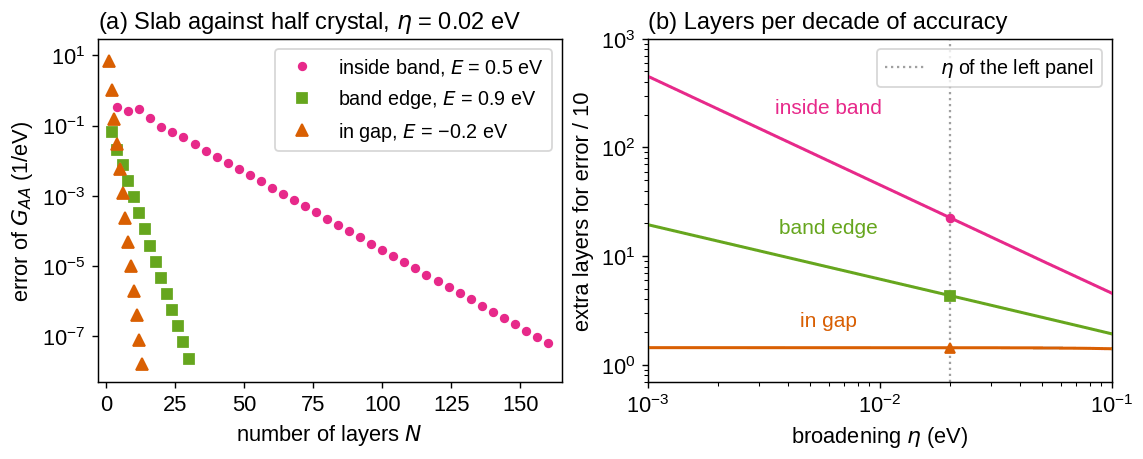

**Claim:** Halve the broadening $\eta$, and a slab needs twice as many layers to reproduce the surface Green function $G_{AA}$ of the half-infinite crystal.

**Where it stops holding:** In panel (b), follow each line from right to left. Only the magenta line obeys the claim. The green one climbs half as many decades, and the orange one hardly moves.

The slab error comes from a wave that reaches the back face and returns. In this tight-binding model, $\eta$ damps that wave by making its phase per layer, $q$, complex. Inside the band, energy is locally linear in $q$, so the damping per layer grows as $\eta$. At the edge, energy is quadratic in the phase shift $\delta q$, and the damping grows as $\sqrt{\eta}$. In the gap, the wave decays even without broadening.

The slope in (b) therefore reveals the local shape of the band: if $E-E_0\propto(\delta q)^m$, the extra layers per tenfold error reduction scale as $\eta^{-1/m}$.

**Use it:** Another crystal has a quartic band edge, $m=4$. How steep would its line be? Its slope is $-1/4$ at small $\eta$, half as steep as the green line. A hundredfold cut in $\eta$ then costs a factor of only $100^{1/4}\approx3.2$ in layers.